\section{Two-level interference signal of trench depth}

Light reflected from a partly etched wafer returns from two levels, the top of the mask and the floor of the trenches. The two contributions interfere, and the specular reflectance oscillates as the floor moves down. This section derives the reflectance as a function of depth, its period and its contrast, and then uses the result to set an end point.

\subsection{Premises and conventions}

The $z$ axis points into the wafer. The top of the mask lies at $z=0$ and the trench floor at $z=d$, so $d$ includes the mask thickness. The trenches are parallel lines repeated along $x$ with pitch $p$. The open fraction of the area is $f$, with $0<f<1$, and the mask covers the fraction $1-f$. The derivation rests on five premises.

\begin{enumerate}
\item The incident light is a monochromatic plane wave at normal incidence, coherent across the pattern. The gas has refractive index 1, so the wave number above the wafer and inside the trenches is $k=2\pi/\lambda$, with $\lambda$ the vacuum wavelength.
\item Reflection is local. Light entering an opening travels straight down and back with wave number $k$, and the sidewalls neither reflect, absorb nor guide it.
\item The amplitude reflection coefficient is the ratio of reflected to incident electric field at the reflecting surface. It is $r_b$ at the floor and $r_t$ at the mask. Both are real, nonzero and constant during the etch, and either may be negative.
\item The detector receives the specular wave alone, which is the reflected plane wave that travels back along the surface normal.
\item Both levels are flat, and all trenches have the same depth.
\end{enumerate}

Fields carry the time factor $e^{-i\omega t}$. The incident wave is therefore $E_0e^{ikz}$, and a wave returning along the normal is proportional to $e^{-ikz}$.

\subsection{Step 1: the phase of the light from the floor}

At the floor the incident field is $E_0e^{ikd}$, so the reflected field there is $r_bE_0e^{ikd}$. Write the returning wave in the trench as $Ae^{-ikz}$. Equating it to the reflected field at $z=d$ gives
\begin{equation}
Ae^{-ikd}=r_bE_0e^{ikd}
\quad\Longrightarrow\quad
A=r_bE_0e^{2ikd}.
\label{eq:floor}
\end{equation}
At $z=0$ the returning field above an opening equals $A$. The factor 2 in the exponent counts the way down and the way back. Above the mask the reflected field at $z=0$ is $r_tE_0$, because that light has not entered a trench.

\subsection{Step 2: the specular amplitude}

Divide the reflected field at $z=0$ by $E_0$ and call the ratio $g(x)$. Over one pitch,
\begin{equation}
g(x)=
\begin{cases}
r_be^{2ikd}, & 0<x<fp,\\
r_t, & fp<x<p.
\end{cases}
\label{eq:g}
\end{equation}
Since $g$ is periodic, it has the Fourier series
\begin{equation}
g(x)=\sum_{m=-\infty}^{\infty}g_m\,e^{2\pi imx/p}.
\label{eq:fourier}
\end{equation}
The term of order $m$ belongs to a reflected wave with lateral wave number $2\pi m/p$. The specular wave has lateral wave number zero, so its amplitude ratio is $g_0$. Integrating \eqref{eq:fourier} over one pitch removes every term with $m\neq0$, because such a term completes a whole number of oscillations. What remains is the mean of $g$:
\begin{equation}
g_0=\frac1p\int_0^p g(x)\,dx
=f\,r_be^{2ikd}+(1-f)\,r_t .
\label{eq:g0}
\end{equation}
The area fractions thus weight the amplitudes, before any squaring.

\subsection{Step 3: the reflectance}

The incident and specular waves travel along the same line in the same gas. Their irradiances are therefore proportional to the squared magnitudes of their fields with the same factor, and the specular reflectance is $R=|g_0|^2=g_0g_0^*$. Because $r_b$ and $r_t$ are real,
\begin{align}
R&=\left[f r_be^{2ikd}+(1-f)r_t\right]
\left[f r_be^{-2ikd}+(1-f)r_t\right]\nonumber\\
&=f^2r_b^2+(1-f)^2r_t^2
+f(1-f)r_br_t\left(e^{2ikd}+e^{-2ikd}\right).
\label{eq:expand}
\end{align}
The last bracket is $2\cos(2kd)$, and $2k=4\pi/\lambda$. Hence
\begin{equation}
\boxed{R(d)=f^2r_b^2+(1-f)^2r_t^2
+2f(1-f)\,r_br_t\cos\frac{4\pi d}{\lambda}} .
\label{eq:R}
\end{equation}

Two checks follow directly. With $f=1$ the formula gives $R=r_b^2$, and with $f=0$ it gives $R=r_t^2$, the reflectances of the two uniform surfaces. The second check compares $R$ with the area-weighted reflectance $\bar R=f r_b^2+(1-f)r_t^2$. Using $f-f^2=f(1-f)$ and $(1-f)-(1-f)^2=f(1-f)$,
\begin{equation}
\bar R-R=f(1-f)\left[r_b^2+r_t^2-2r_br_t\cos\frac{4\pi d}{\lambda}\right]
=f(1-f)\left|r_be^{2ikd}-r_t\right|^2\ge0 .
\label{eq:bound}
\end{equation}
The specular signal therefore never exceeds the area-weighted reflectance.

\subsection{Step 4: the period and the etch rate}

The coefficient of the cosine in \eqref{eq:R} is nonzero under the premises. The signal repeats when the argument grows by $2\pi$, the smallest period of the cosine:
\begin{equation}
\frac{4\pi\,\Delta d}{\lambda}=2\pi
\quad\Longrightarrow\quad
\Delta d=\frac{\lambda}{2}.
\label{eq:period}
\end{equation}
Neither the open fraction nor the reflection coefficients enter this spacing.

The spacing also survives if the real coefficients are replaced by constant complex ones, $r_b=|r_b|e^{i\varphi_b}$ and $r_t=|r_t|e^{i\varphi_t}$. The cross term of $|g_0|^2$ then becomes
\begin{equation}
2f(1-f)|r_b||r_t|\cos\left(\frac{4\pi d}{\lambda}+\varphi_b-\varphi_t\right).
\label{eq:complex}
\end{equation}
A constant phase difference shifts the fringes along the depth axis and leaves their spacing unchanged.

Let the floor move down at the constant rate $v_b$ and the mask top at the constant rate $v_t<v_b$. The level difference $d$ grows at $v_b-v_t$. If successive maxima are separated by the time $T$, then
\begin{equation}
v_b-v_t=\frac{\lambda}{2T}.
\label{eq:rate}
\end{equation}
The fringes measure the difference of the two rates. They give the floor rate itself when the mask does not erode.

\subsection{Step 5: the contrast}

Define the positive weights $a=f|r_b|$ and $b=(1-f)|r_t|$. The cosine runs between $-1$ and $1$, so for either sign of $r_br_t$ the extremes of \eqref{eq:R} are
\begin{equation}
R_{\max}=(a+b)^2,\qquad R_{\min}=(a-b)^2 .
\label{eq:extremes}
\end{equation}
The sign decides where they lie. For $r_br_t>0$ the maxima are at $d=m\lambda/2$ with integer $m$. For $r_br_t<0$ the minima are there.

The contrast is defined as the difference of the extremes divided by their sum:
\begin{equation}
V=\frac{R_{\max}-R_{\min}}{R_{\max}+R_{\min}}
=\frac{4ab}{2a^2+2b^2}=\frac{2ab}{a^2+b^2}.
\label{eq:V}
\end{equation}
Subtracting this from 1 gives
\begin{equation}
1-V=\frac{(a-b)^2}{a^2+b^2}\ge0 ,
\label{eq:oneminusV}
\end{equation}
with equality if and only if $a=b$. The contrast is therefore greatest, and equal to 1, when
\begin{equation}
f|r_b|=(1-f)|r_t|
\quad\Longleftrightarrow\quad
f=\frac{|r_t|}{|r_b|+|r_t|}.
\label{eq:match}
\end{equation}
At this open fraction the minima fall to zero.

The absolute swing $R_{\max}-R_{\min}=4f(1-f)|r_br_t|$ follows a different rule. Since $f(1-f)=\frac14-\left(f-\frac12\right)^2$, the swing at fixed reflection coefficients is greatest at $f=\frac12$. The two optima coincide when $|r_b|=|r_t|$.

\subsection{Step 6: from a reading to a depth}

Solving \eqref{eq:R} for the cosine gives the normalized signal
\begin{equation}
C=\frac{R-f^2r_b^2-(1-f)^2r_t^2}{2f(1-f)r_br_t}
=\cos\frac{4\pi d}{\lambda}.
\label{eq:C}
\end{equation}
Take $r_br_t>0$. Between the maximum at $d=m\lambda/2$ and the next minimum, the phase measured from the maximum runs from 0 to $\pi$. The cosine is monotonic there, so the depth is unique:
\begin{equation}
d=\frac{m\lambda}{2}+\frac{\lambda}{4\pi}\arccos C .
\label{eq:invert}
\end{equation}
The integer $m$ comes from counting maxima, with the initial level difference known.

The sensitivity to depth is the derivative of \eqref{eq:R}:
\begin{equation}
\frac{dR}{dd}=-\frac{8\pi}{\lambda}f(1-f)\,r_br_t\sin\frac{4\pi d}{\lambda}.
\label{eq:slope}
\end{equation}
It vanishes at the extremes and is largest in magnitude midway between them in depth. To first order, a reading error $\delta R$ away from an extreme causes the depth error $\delta d=\delta R/|dR/dd|$.

\subsection{Numerical illustration: silicon isolation trenches}

Consider isolation trenches in silicon with $f=0.3$, monitored at $\lambda=405$~nm. The model uses the assumed coefficients $r_b=-0.7$ for the floor and $r_t=-0.4$ for the mask, and an assumed mask thickness of 100~nm. The mask is assumed not to erode. The target depth in the silicon is 350~nm, so the level difference runs from 100~nm at the start to 450~nm at the end point.

\textbf{Fringes.} By \eqref{eq:period}, one fringe corresponds to 202.5~nm of etched silicon. Since $r_br_t>0$, maxima occur at $d=\lambda/2$ and $d=\lambda$ during the etch. Subtracting the mask thickness places them at silicon depths of 102.5~nm and 305.0~nm.

\textbf{Contrast.} The weights are $a=0.210$ and $b=0.280$. Equations \eqref{eq:extremes} and \eqref{eq:V} give $R_{\max}=0.240$, $R_{\min}=0.00490$ and $V=0.960$. With these coefficients, \eqref{eq:match} puts full contrast at an open fraction of 0.364.

\textbf{Etch rate and stopping time.} Let the recorded time between the two maxima be 60~s. At a constant rate, \eqref{eq:rate} with $v_t=0$ gives $v_b=3.38$~nm/s. After the second maximum, 45~nm of silicon remain to be etched. The etch must therefore stop 13.3~s after that maximum.

\textbf{Signal at the end point.} Equation \eqref{eq:R} predicts $R=0.143$ at the target. Inserting this reading in \eqref{eq:invert} with $m=2$ returns $d=450$~nm, the required level difference. The slope there has the magnitude 0.359~percentage points of reflectance per nanometre. For a reading error of 0.002 in $R$, the first-order depth error is 0.557~nm.

The specular reflectance $R$ is plotted against the etched silicon depth for $f=0.3$, $\lambda=405$~nm, $r_b=-0.7$, $r_t=-0.4$ and a mask thickness of 100~nm. The target lies on the falling flank after the second maximum, close to where the curve is steepest.

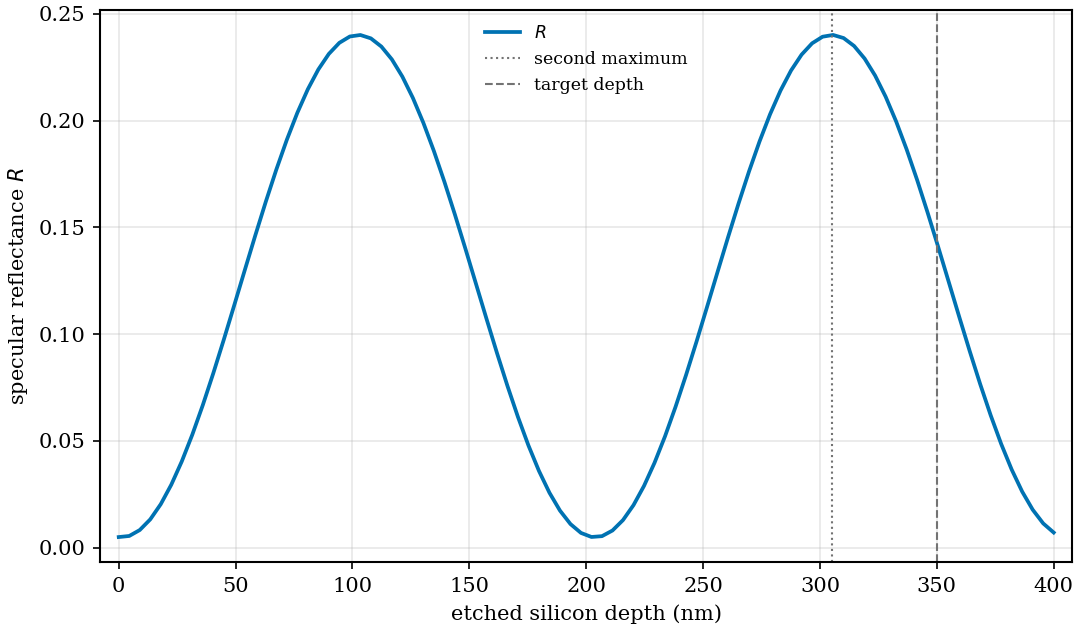

The fringe spacing and the rate follow from the wavelength, the recorded time and the fixed mask. The reflectances, the contrast and the depth error also depend on the assumed coefficients and belong to this model.